Dear colleague,

A permanent electric dipole moment d, in a level whose degeneracy is that of spin orientation and nothing more, requires that parity P and time reversal T both be violated. For spin ½ it changes the precession frequency by 4dE/h when you reverse an electric field E. I derive these statements in a chain of problems and then apply them to your ultracold neutrons.

Premises and conventions

The system is at rest, and H₀ is its Hamiltonian without external fields. The axes are labelled 1, 2, 3. The angular momentum is ħJ, so that J is dimensionless, and J± = J₁ ± iJ₂. The electric dipole operator is D = ∫ r ρ(r) d³r, where ρ is the charge density operator and r is measured from the centre of mass. The magnetic moment operator is M. Both are Hermitian vector operators, which means that

[Jₖ, Dₗ] = i Σₙ εₖₗₙ Dₙ,   (1)

with εₖₗₙ the Levi-Civita symbol, and likewise for M. I make two assumptions.

(A) H₀ is rotationally invariant: it commutes with J.

(B) The level of interest has an energy W₀ separated from the rest of the spectrum, and its eigenspace is a single multiplet of angular momentum j, with states |m⟩, m = −j, …, j, and J₃|m⟩ = m|m⟩.

The projector on this eigenspace is Π. The permanent dipole moment is the real number d = ⟨j|D₃|j⟩, evaluated at zero field in the state with m = j.

Parity is unitary. Time reversal is antiunitary: it conjugates complex coefficients, and ⟨Tφ|Tψ⟩ = ⟨φ|ψ⟩*. Parity reverses positions and momenta and keeps spins; time reversal keeps positions and reverses momenta and spins; neither changes a charge. Hence

PDP⁻¹ = −D,   PJP⁻¹ = +J,   PMP⁻¹ = +M,   (2)

TDT⁻¹ = +D,   TJT⁻¹ = −J,   TMT⁻¹ = −M.   (3)

These rules make no reference to H₀. I call P or T conserved if it commutes with H₀, and violated if it does not.

Problem 1. The dipole lies along the spin

Show from (A) and (B) that, within the level, D is a real multiple of J, and find the multiple. Treat j = 0 separately.

Solution. Put V = ΠDΠ and V± = V₁ ± iV₂. By (A), Π commutes with J, so V obeys (1) as D does. Three consequences of (1) are

[J₃, V₊] = V₊,   [J₊, V₊] = 0,   [V₊, J₋] = 2V₃.

The first says that V₊ raises m by one, so V₊|m⟩ = vₘ|m+1⟩ for m < j, with some numbers vₘ, and V₊|j⟩ = 0. Choose the phases of the states so that J₊|m⟩ = λₘ|m+1⟩ with λₘ = √(j(j+1) − m(m+1)), which is nonzero for −j ≤ m < j. The second relation, applied to |m⟩ with m ≤ j − 2, gives

λₘ₊₁ vₘ = vₘ₊₁ λₘ.

The ratio vₘ/λₘ therefore has one value γ for the whole multiplet, and V₊ = γJ₊Π. The third relation, with [J₊, J₋] = 2J₃, gives V₃ = γJ₃Π. Since V₃ is Hermitian, γ is real, and the adjoint of V₊ is V₋ = γJ₋Π. The expectation value of V₃ in |j⟩ is d = γj. For j > 0 we thus have

ΠDΠ = (d/j) JΠ.   (4)

This is the Wigner–Eckart theorem for a vector operator within one multiplet. In any state of the level it gives ⟨D⟩ = d⟨J⟩/j, so the single number d fixes the dipole in all of them.

For j = 0 each component of J vanishes on the level. The left side of (1), written for V, is then zero, so V = 0: rotational invariance by itself excludes a dipole. From here on I take j > 0.

Problem 2. Parity by itself forces d = 0

Suppose that P is conserved, and assume nothing about T. Show that d = 0.

Solution. If H₀ψ = W₀ψ, then H₀Pψ = PH₀ψ = W₀Pψ, so P maps the eigenspace onto itself. Being unitary, it also maps the orthogonal complement onto itself, and therefore PΠP⁻¹ = Π. Now transform both sides of (4) with P and use (2). The left side changes sign and the right side does not:

−ΠDΠ = (d/j) JΠ.

Adding this to (4) gives 2(d/j)JΠ = 0. The operator J₃Π has the nonzero eigenvalue j, so d = 0.

Problem 3. Time reversal by itself forces d = 0

(a) Suppose that T is conserved, and assume nothing about P. Show that d = 0. (b) For j = ½, construct T on the level and check that the degeneracy which T requires is compatible with (B).

Solution. (a) Because W₀ is real, H₀ψ = W₀ψ implies H₀Tψ = TW₀ψ = W₀Tψ. An antiunitary operator preserves orthogonality, so the argument of Problem 2 gives TΠT⁻¹ = Π. Transform (4) with T and use (3). The factor d/j is real and passes through T unchanged. This time the right side changes sign and the left side does not:

ΠDΠ = −(d/j) JΠ.

Subtracting this from (4) gives d = 0.

(b) Write |+⟩ and |−⟩ for m = ±½, so that J = σ/2, with σ the Pauli matrices. Let K conjugate the coefficients in this basis. It reverses σ₂ and keeps σ₁ and σ₃, while the unitary matrix −iσ₂ reverses σ₁ and σ₃ and keeps σ₂. Hence T = −iσ₂K reverses all three, as (3) demands. Any other choice differs from this by a unitary matrix that commutes with all three Pauli matrices, that is, by a phase. We find

T|+⟩ = |−⟩,   T|−⟩ = −|+⟩,   T² = −1.

The degenerate partner required by Kramers' theorem is thus the state of opposite m, which already belongs to the multiplet. You can read the result of (a) from this pair: T requires the two states to have equal ⟨D₃⟩, whereas (4) gives them +d and −d.

Problems 2 and 3 together prove the central statement. Under (A) and (B), either symmetry is enough to make d vanish, so d ≠ 0 implies that P is violated and that T is violated.

Problem 4. A model in which the violations can be switched on

Take two doublets with j = ½, one even and one odd under parity. Let Pauli matrices τ act on the parity label and σ on the spin, and set

J = σ/2,   D = δτ₁σ,   P = τ₃,   T = τ₃(−iσ₂)K,

H₀ = −gτ₃ + aτ₁ + bτ₂.   (5)

Here δ > 0 is a transition dipole moment, g > 0 is half the gap between the unmixed doublets, a and b are real energies, and K conjugates coefficients in the basis where τ₃ and σ₃ are diagonal. Classify the terms of H₀ under P and T, and find d for the lower level.

Solution. Parity reverses τ₁ and τ₂ and keeps τ₃ and σ. Under T, the conjugation reverses τ₂, and the factor τ₃ then reverses τ₁ and τ₂. The net effect is that T reverses τ₁ and σ and keeps τ₂ and τ₃. So D and J transform as (2) and (3) require. In H₀, the term in g conserves both symmetries, the term in b violates P and conserves T, and the term in a violates both.

The τ matrices anticommute and square to one, so H₀² = Ω² with Ω = √(g² + a² + b²). Since H₀ is traceless and contains no σ, it has two levels ±Ω, each a single doublet, and (A) and (B) hold. The projector on the lower level is Π = ½(1 − H₀/Ω). In the space of the parity label it has rank one, and the trace of Πτ₁ over that space is −a/Ω. Therefore Πτ₁Π = −(a/Ω)Π and ΠDΠ = −(δa/Ω)σΠ. For j = ½ the right side of (4) is dσΠ, so

d = −δa/Ω.   (6)

With a = 0 and b ≠ 0 the lower level is a mixture of the two parities, and yet d = 0. Parity violation is thus insufficient for a dipole. In this model d is nonzero precisely when the term that violates both symmetries is present.

Problem 5. Permanent dipoles, induced dipoles and extra degeneracy

Add to (5) the coupling −ED₃ to a static field of signed strength E along axis 3. Find the two lower energies and separate the permanent from the induced dipole. Then drop the condition g > 0 and examine g = a = b = 0.

Solution. The Hamiltonian commutes with σ₃, whose eigenvalue I call s = ±1. For fixed s, the field replaces a by a − sδE in (5), so the lower energy is

Wₛ = −Ωₛ,   Ωₛ = √(g² + b² + (a − sδE)²).   (7)

Expanding in E and using (6) gives

Wₛ = −Ω − s d E − ½χE² + O(E³),   χ = δ²(g² + b²)/Ω³.

The linear term belongs to the permanent dipole and changes sign with the spin. The quadratic term belongs to the induced dipole χE and is the same for both spin states. Without any expansion, Ω₊² − Ω₋² = −4aδE gives the spin splitting

W₋ − W₊ = −4aδE/(Ω₊ + Ω₋).   (8)

To first order in E this is 2dE. For a = 0 it vanishes at every field strength, however strongly the field polarizes the system.

The two lower energies (7) are plotted against the field for b = g/2. For a = g/2 they cross at E = 0 with the opposite slopes −sd of the permanent dipole, and the induced dipole bends both below their tangents. For a = 0, where P is still violated but T is conserved, the two spin states share one curve, which is even in E and flat at zero field.

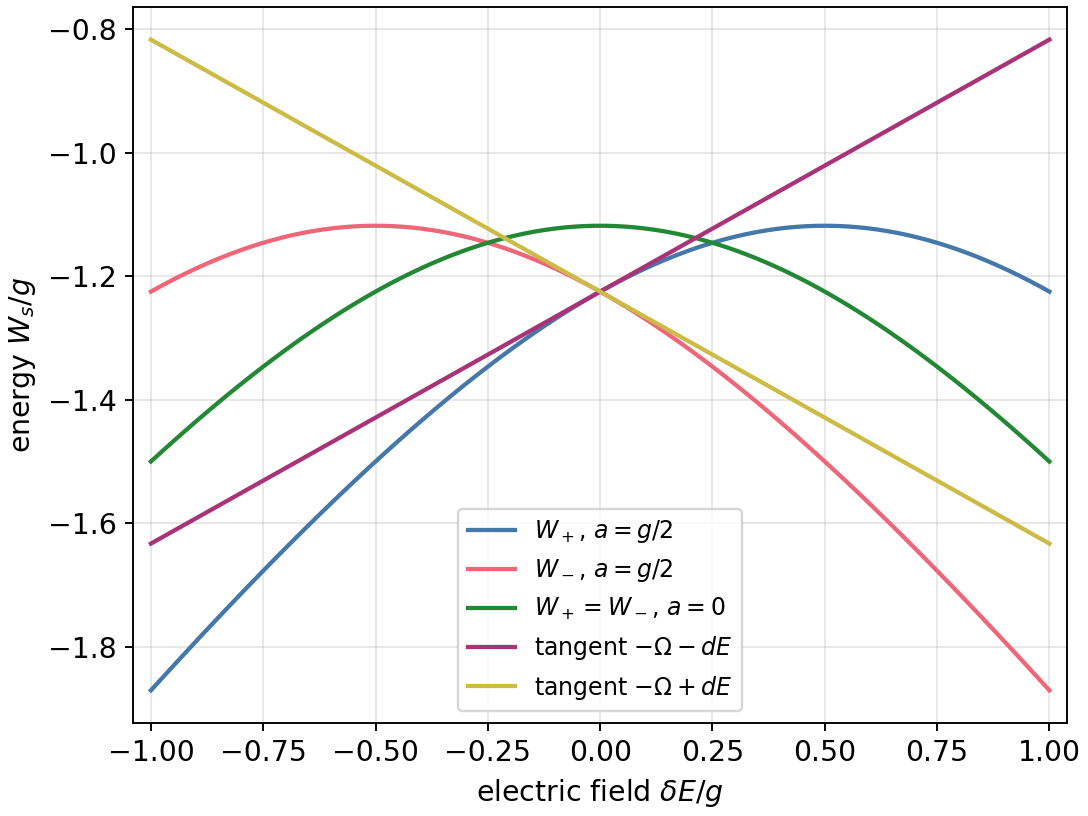

For g = a = b = 0 we have H₀ = 0, which conserves both P and T. The field term −δEτ₁σ₃ nevertheless has the eigenvalues ±δE, linear in E, with eigenstates whose dipole is ∓δ. There is no conflict with Problems 2 and 3, because the eigenspace of H₀ now contains two multiplets. Assumption (B) fails, and D = δτ₁σ is not a multiple of J on that space, so (B) cannot be dropped from the theorem. Each of the two energies occurs with both values of s, so this linear Stark effect leaves the two spin orientations degenerate.

Problem 6. The frequency shift on reversing the field

Return to a general system obeying (A) and (B). Apply uniform static fields along axis 3, with signed components E and B, and take

H(E, B) = H₀ − ED₃ − BM₃.   (9)

To first order in the fields, find the frequency between adjacent m states and its change when E is reversed at fixed B.

Solution. The proof in Problem 1 holds for any Hermitian vector operator, so ΠMΠ = (μ/j)JΠ, where μ = ⟨j|M₃|j⟩ is the signed magnetic moment. Projected on the level, the perturbation is −(μB + dE)J₃/j. This is diagonal in m, and first-order degenerate perturbation theory gives

Wₘ = W₀ − (m/j)(μB + dE).

The levels are equally spaced. I define the signed frequency by hν = Wₘ₋₁ − Wₘ, so that

ν(E, B) = (μB + dE)/(jh).   (10)

The magnetic term cancels in the difference Δν = ν(E, B) − ν(−E, B), which leaves Δν = 2dE/(jh). For spin ½,

Δν = 4dE/h.   (11)

One factor of 2 arises because the two spin states move in opposite directions, and the other because the field changes from −E to +E.

If you record the positive frequency f = |ν|, the sign needs one more step. For |dE| < |μB| and j = ½, equation (10) gives f = 2[|μB| + sgn(μB) dE]/h. Hence f(E) − f(−E) = sgn(μB) · 4dE/h.

Problem 7. The reversal test beyond first order

Let Wₘ(E, B) be the eigenvalue of (9) with J₃ = m that grows continuously out of W₀. Restrict the fields to a range around zero in which it stays separated from the other eigenvalues with the same m. Show that Δν vanishes throughout this range if either P or T is conserved. For j = ½, find the lowest order at which (10) can be corrected.

Solution. If P is conserved, (2) shows that it turns H(E, B) into H(−E, B) and keeps J₃. It therefore maps each eigenstate of the first Hamiltonian to an eigenstate of the second with the same energy and the same m.

If T is conserved, (3) shows that it turns H(E, B) into H(E, −B) and reverses J₃. Follow it by the half-turn Q = exp(−iπJ₂), which keeps H₀ by (A) and reverses D₃, M₃ and J₃. The product QT turns H(E, B) into H(−E, B) and keeps J₃. It is antiunitary, but energies and m are real, so it too preserves both.

In either case the branch that starts at W₀ is mapped to the branch that starts at W₀, and

Wₘ(E, B) = Wₘ(−E, B).   (12)

Thus Δν = 0 to all orders. Within (9), a frequency change on reversing E at fixed B shows that both symmetries are violated, whatever the polarizability of the system.

The half-turn by itself gives Wₘ(E, B) = W₋ₘ(−E, −B), with no assumption about P or T. For j = ½ we have hν = W₋ − W₊, and so ν(−E, −B) = −ν(E, B). The expansion of ν in the fields therefore has no terms in E², EB or B². Corrections to (10) and (11) are of at least third order in the fields.

Problem 8. From the frequency to a count

Prepare independent spin-½ particles with polarization C along axis 1, where 0 < C ≤ 1. Let them precess for a time t, and then measure each spin along the direction at azimuth θ in the plane of axes 1 and 2. Use N/2 particles at field +E and N/2 at −E, with E > 0. Find the standard deviation of the inferred d due to counting statistics.

Solution. Up to a constant, the Hamiltonian on the level is −½hνσ₃. A spin that starts along +1 evolves into

(exp(iπνt)|+⟩ + exp(−iπνt)|−⟩)/√2.

The state with spin along θ is (|+⟩ + exp(iθ)|−⟩)/√2, and the squared overlap of the two is ½[1 + cos(2πνt + θ)]. A spin that starts along −1 gives the opposite sign of the cosine. Weighting these cases by (1 + C)/2 and (1 − C)/2, the probability of finding the spin along θ is

p = ½[1 + C cos(2πνt + θ)].

By (10), 2πνt = 2μBt/ħ + 2dEt/ħ. Set your analyser to θ = −2μBt/ħ − π/2, where the fringe is steepest for d = 0. Then p(±E) = ½[1 ± C sin(2dEt/ħ)], and

p(E) − p(−E) = C sin(2dEt/ħ).   (13)

Now assume |2dEt/ħ| ≪ 1 and work to first order in this phase. The difference (13) becomes 2CdEt/ħ. Each measured fraction has the binomial variance p(1 − p)/(N/2) = 1/(2N). The two samples are independent, so their difference has the variance 1/N. Dividing its standard deviation by the slope 2CEt/ħ gives the standard deviation of d:

u = ħ/(2CEt√N).   (14)

Problem 9. Your ultracold neutrons

Take E = 11 kV/cm and a bound |d| ≤ d₀, with d₀ = 1 × 10⁻²⁶ e·cm and e the elementary charge. Model the neutron as a stable neutral particle with j = ½, at rest in uniform fields and obeying (A), (B) and (9). As assumed round parameters of the model, take μ = −2 nuclear magnetons, B = 1 × 10⁻⁶ T, t = 200 s and C = 0.8.

(a) Find the reversal shift at the bound. (b) Compare it with the precession frequency and give its sign. (c) Find the number of neutrons for which u = d₀. (d) Find the change of B, correlated with the reversal, that imitates d₀. (e) State what the bound implies for the model of Problem 4.

Solution. (a) The interaction energy at the bound is d₀E = 1.10 × 10⁻²² eV. By (11),

|Δν| ≤ 4d₀E/h = 1.06 × 10⁻⁷ Hz.

This figure follows from j = ½, the field and the bound; none of the assumed parameters enters it.

(b) At E = 0 the model precesses at f₀ = 2|μB|/h = 30.5 Hz, so the shift at the bound is a fraction 3.49 × 10⁻⁹ of the frequency. The condition |dE| < |μB| of Problem 6 is met, and μB is negative. A positive d therefore lowers f when the electric field is parallel to the magnetic field and raises it when the two are antiparallel.

(c) At the bound, the electric phase is 2d₀Et/ħ = 6.68 × 10⁻⁵ rad, which satisfies the small-phase premise of (14). By (13), the two counting probabilities differ by 5.35 × 10⁻⁵. Setting u = d₀ in (14) gives

N = [ħ/(2CEtd₀)]² = 3.50 × 10⁸

detected neutrons for the model, shared equally between the two field directions. With this number, a dipole of size d₀ is an effect of one standard deviation.

(d) Suppose the magnetic field is B + η when the electric field is +E, and B − η when it is −E. Equation (10) then gives Δν = 4(dE + μη)/h, so you would infer the dipole d + μη/E. The false part has the magnitude d₀ when

|η| = d₀E/|μ| = 1.74 × 10⁻¹⁵ T,

which is a fraction 1.74 × 10⁻⁹ of the assumed field. This shift is present even when P and T are conserved, since (12) compares energies at the same B. To keep the false dipole below d₀ in the model, you must hold η below this value or know it to better than this value.

(e) Assume for the model of Problem 4 a transition moment δ = 1 × 10⁻¹³ e·cm. Equation (6) turns the bound into

|a|/Ω ≤ d₀/δ = 1 × 10⁻¹³.

This limits the term that violates both P and T, relative to half the level separation. It sets no upper limit on b, because a = 0 gives d = 0 for any b, so a null result of yours is compatible with parity violation of any strength in that model. A nonzero shift at fixed B, under (A), (B) and (9), proves that both P and T are violated, and to first order in the fields it measures the dipole as d = hΔν/(4E).

With best wishes